# The Simon–Lieb inequality on the square lattice

## Problem

Spins $s_i=\pm1$ occupy a square lattice of spacing $a$, with energy $H=-J\sum_{\langle ij\rangle}s_is_j$, where $J>0$, each nearest-neighbour bond counts once and the field is zero. For this model assume $J$ = 10 meV and $a$ = 0.5 nm. Write $K=J/k_BT$ and $t=\tanh K$, with $k_B$ = 0.08617 meV/K.

Sites have integer coordinates, and $\|x\|=\max(|x_1|,|x_2|)$. Let $G(x)=\langle s_0s_x\rangle$ be the translation-invariant infinite-volume limit taken with free boundaries. The correlation length $\xi$ along an axis is defined by

$$\frac a\xi=-\lim_{n\to\infty}\frac1n\ln G\big((n,0)\big),$$

and $T_c$ is the infimum of the temperatures at which $\chi=\sum_xG(x)$ is finite.

The box of radius $R$ has the interior $I=\{x:\|x\|<R\}$. Its boundary $B$ consists of the $4(2R-1)$ sites outside $I$ that have a neighbour in $I$. Its bond set $A$ consists of the bonds with at least one end in $I$. The boundary sum is

$$S_R=\sum_{y\in B}\langle s_0s_y\rangle_A ,$$

where the subscript means that all bonds outside $A$ are removed.

You may use Griffiths' inequalities: in a zero-field ferromagnet, correlations are non-negative and do not decrease when a coupling is increased. For comparison, Onsager's solution gives $\sinh 2K_c=1$, that is $k_BT_c/J$ = 2.269, and $a/\xi=-\ln t-2K$ for $T>T_c$.

1. Prove the Simon–Lieb inequality: for $\|x\|\ge R$,
$$G(x)\le\sum_{y\in B}\langle s_0s_y\rangle_A\,G(x-y).\tag{1}$$
2. Show that $S_R<1$ implies $\xi\le Ra/|\ln S_R|$, and that $S_R\ge1$ at $T_c$.
3. Find $S_1$ and $S_2$ as functions of $t$.
4. Find the resulting upper bounds on $T_c$, and the bounds on $\xi$ at 500 K and 400 K.
5. Suppose that $G(x)\le C\|x\|^{-\eta}$ at $T_c$ for all $x\ne0$, with a constant $C$. Show that $\eta\le1$.

## Solution

### 1. The inequality

Take a finite bond set $\Lambda$ that contains $A$ and reaches $x$. On each bond $b=\langle ij\rangle$ expand

$$e^{Ks_is_j}=\sum_{n_b\ge0}\frac{K^{n_b}}{n_b!}(s_is_j)^{n_b}.$$

A set of integers $n=\{n_b\}$ is called a current, and its weight is $w(n)=\prod_bK^{n_b}/n_b!$. Its sources $\partial n$ are the sites at which the adjoining $n_b$ have an odd sum. The spin sum removes every term that contains an odd power of a spin. Hence, for any finite bond set $E$,

$$\langle s_is_j\rangle_E=\frac{Z_E(\{i,j\})}{Z_E(\emptyset)},\qquad Z_E(U)=\sum_{n\text{ on }E,\ \partial n=U}w(n),$$

where $\{i,i\}$ is read as the empty set.

For a current $n$ on $\Lambda$ and a current $m$ on $A$, put $p=n+m$. Then

$$w(n)\,w(m)=w(p)\prod_{b\in A}\binom{p_b}{m_b}.$$

Represent $p$ by $p_b$ parallel lines on each bond. The binomials count the ways of choosing $m_b$ of these lines. Let $N_p(U)$ be the number of subsets of the lines on $A$ whose sites of odd degree form the set $U$. Collecting terms with the same $p$ gives

$$Z_\Lambda(\{0,x\})\,Z_A(\emptyset)=\sum_{\partial p=\{0,x\}}w(p)\,N_p(\emptyset),$$

$$Z_\Lambda(\{y,x\})\,Z_A(\{0,y\})=\sum_{\partial p=\{0,x\}}w(p)\,N_p(\{0,y\}).$$

Every connected component of a graph has an even number of sites of odd degree, so each such $p$ contains a path from $0$ to $x$. Up to its first exit from $I$, this path runs on $A$ and ends at some $y\in B$. Taking the symmetric difference with that piece of path maps the subsets without sources one-to-one onto those with sources $\{0,y\}$. Thus $N_p(\emptyset)=N_p(\{0,y\})$ for this $y$, and

$$N_p(\emptyset)\le\sum_{y\in B}N_p(\{0,y\}).$$

Multiply by $w(p)\ge0$, sum over $p$ and divide by $Z_\Lambda(\emptyset)Z_A(\emptyset)$:

$$\langle s_0s_x\rangle_\Lambda\le\sum_{y\in B}\langle s_0s_y\rangle_A\langle s_ys_x\rangle_\Lambda .$$

Letting $\Lambda$ grow to the whole lattice gives (1).

### 2. The finite-volume criterion

Let $M(r)$ be the supremum of $G(x)$ over $\|x\|\ge r$, so that $M(r)\le1$. For $y\in B$ we have $\|x-y\|\ge\|x\|-R$. Therefore (1) gives $M(r)\le S_RM(r-R)$ for $r\ge R$. Iteration yields

$$G(x)\le S_R^{\lfloor\|x\|/R\rfloor}.$$

If $S_R<1$, take the logarithm at $x=(n,0)$, divide by $-n$ and let $n\to\infty$. The result is $a/\xi\ge|\ln S_R|/R$, or

$$\xi\le\frac{Ra}{|\ln S_R|}.\tag{2}$$

There are $8r$ sites with $\|x\|=r\ge1$, so $S_R<1$ also implies

$$\chi\le1+\sum_{r\ge1}8r\,S_R^{\lfloor r/R\rfloor}<\infty .$$

The sum $S_R$ belongs to a finite system and is continuous in $T$. If it were below 1 at $T_c$, it would stay below 1 at a slightly lower temperature. Then $\chi$ would be finite there, contrary to the definition of $T_c$. Hence

$$S_R(T_c)\ge1\quad\text{for every }R.\tag{3}$$

### 3. The two boundary sums

Use $e^{Ks_is_j}=\cosh K\,(1+ts_is_j)$. Each $y\in B$ has a single neighbour $y'$ in $I$. Summing over the boundary spins therefore gives

$$\langle s_0s_y\rangle_A=t\,\langle s_0s_{y'}\rangle_I ,$$

where the last average is that of the interior with free boundaries.

**Radius 1.** The interior is the origin, so $y'=0$ for all four boundary sites and

$$S_1=4t.\tag{4}$$

**Radius 2.** The interior is a $3\times3$ block. Each of its four edge spins $e_1,\dots,e_4$ has one neighbour in $B$, and each of its four corner spins has two. If $g_e$ and $g_c$ are the correlations of the centre with an edge spin and with a corner spin, then

$$S_2=t\,(4g_e+8g_c).$$

A corner spin $\sigma$ is coupled to two edge spins $e$ and $e'$, and

$$\tfrac12\sum_\sigma(1+t\sigma e)(1+t\sigma e')=1+t^2ee',$$

$$\tfrac12\sum_\sigma\sigma\,(1+t\sigma e)(1+t\sigma e')=t(e+e').$$

The second expression vanishes unless $e=e'$. The mean of $\sigma$ at fixed $e,e'$ is thus $t(e+e')/(1+t^2)$, which gives

$$g_c=\frac{2t}{1+t^2}\,g_e .$$

Summing out the corners leaves a ring of four edge spins with weight $W=\prod_i(1+ue_ie_{i+1})$, where $u=t^2$ and $e_5=e_1$. Let an overbar denote the unweighted mean over the 16 ring states. Expanding $W$ gives

$$c_0=\overline W=1+u^4,\qquad c_1=\overline{We_1e_2}=u+u^3,$$

$$c_2=\overline{We_1e_3}=2u^2,\qquad c_4=\overline{We_1e_2e_3e_4}=2u^2,$$

while products of an odd number of spins have zero mean.

By spin-flip symmetry we may fix $s_0=+1$. The four bonds to the centre then contribute $F=\prod_i(1+te_i)$, and $g_e=P/Q$ with

$$Q=\overline{WF}=c_0+t^2(4c_1+2c_2)+t^4c_4=1+4t^4+4t^6+7t^8,$$

$$P=\overline{WFe_1}=t(c_0+2c_1+c_2)+t^3(2c_1+c_2+c_4)=t(1+t^2)^2(1+3t^4).$$

Combining these results,

$$S_2=\frac{4t^2(1+t^2)(1+3t^4)(1+4t+t^2)}{1+4t^4+4t^6+7t^8}.\tag{5}$$

### 4. Numerical bounds

**Critical temperature.** By Griffiths' inequalities, $S_1$ and $S_2$ are non-decreasing in $t$. They are rational functions that rise from 0 at $t=0$ to 4 and 12, respectively, at $t=1$. Each therefore equals 1 at a single point $t_R$, and (3) requires $\tanh K_c\ge t_R$:

$$T_c\le T_R=\frac{J}{k_B\operatorname{artanh}t_R}.$$

For $R=1$ this is $q\tanh K_c\ge1$, with coordination number $q=4$. For $R=2$ we solve $S_2=1$ numerically from (5). The temperature scale is $J/k_B$ = 116.0 K.

| Source | $t$ | $k_BT/J$ | $T$ (K) |
|---|---|---|---|
| Bound from $R=1$ | 1/4 | 3.915 | 454 |
| Bound from $R=2$ | 0.3133 | 3.085 | 358 |
| Onsager's $T_c$ | 0.4142 | 2.269 | 263 |

The bound from radius 1 exceeds $T_c$ by 73 %, and that from radius 2 by 36 %.

**Correlation length.** At 500 K the thermal energy is $k_BT$ = 43.09 meV, so $K$ = (10 meV)/(43.09 meV) = 0.2321. Equation (5) gives $S_2$ = 0.4283, and (2) gives

$\xi\le$ 2 × (0.5 nm)/0.8480 = 1.18 nm.

The other entries follow in the same way from (2), (4) and (5).

| Quantity | 500 K | 400 K |
|---|---|---|
| $K$ | 0.2321 | 0.2901 |
| $t$ | 0.2280 | 0.2822 |
| $S_1$ | 0.9120 | 1.129 |
| $S_2$ | 0.4283 | 0.7534 |
| Upper bound on $\xi$ from $R=1$ | 5.43 nm | none |
| Upper bound on $\xi$ from $R=2$ | 1.18 nm | 3.53 nm |
| Onsager's $\xi$ | 0.493 nm | 0.730 nm |

At 500 K both boxes prove exponential decay, and the larger box gives the tighter bound. At 400 K we have $S_1>1$, so radius 1 yields no bound, whereas $S_2<1$ still proves exponential decay. The condition $S_R<1$ at a given radius is therefore sufficient but not necessary. All three bounds lie above Onsager's values.

Over what range of temperature does each box prove exponential decay, and how close does it come to the exact result? The plot compares the lower bounds $-(\ln S_R)/R$ on $a/\xi$ for $J$ = 10 meV with Onsager's $a/\xi$, which vanishes at the left edge, $T_c$ = 263 K. Each bound is useful only where it is positive, above $T_1$ = 454 K for radius 1 and above $T_2$ = 358 K for radius 2, and the larger box lies closer to the exact curve throughout.

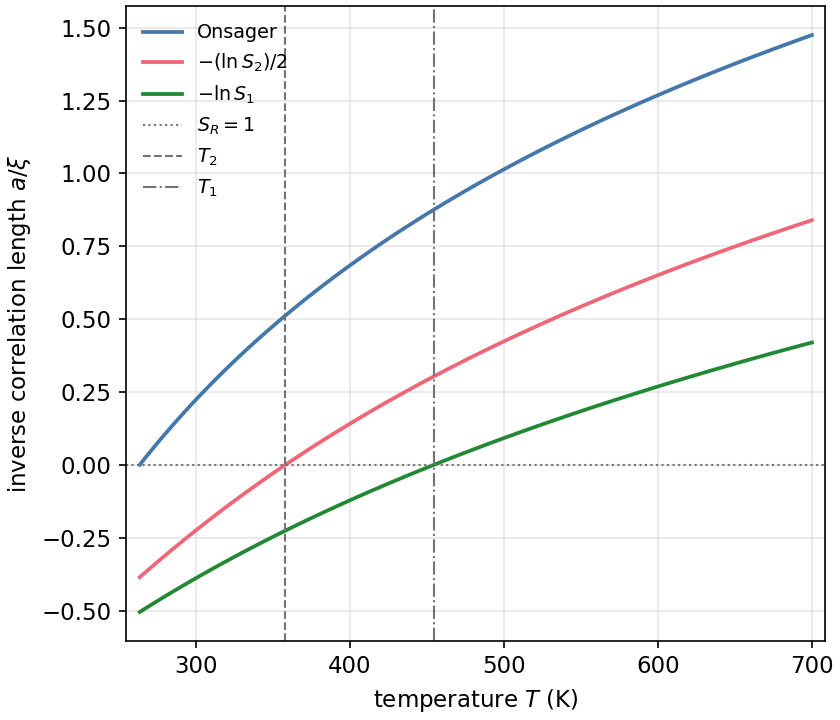

### 5. The exponent

At $T_c$, where $t=\sqrt2-1$, equations (4) and (5) give $S_1$ = 1.66 and $S_2$ = 2.16, in agreement with (3). For general $R$, Griffiths' inequalities give $\langle s_0s_y\rangle_A\le G(y)$, and every $y\in B$ has $\|y\|=R$. Then (3) and the supposed power law imply

$$1\le S_R(T_c)\le\sum_{y\in B}G(y)\le4(2R-1)\,C\,R^{-\eta}.$$

If $\eta>1$, the right side would tend to zero as $R\to\infty$, which is a contradiction. Hence $\eta\le1$.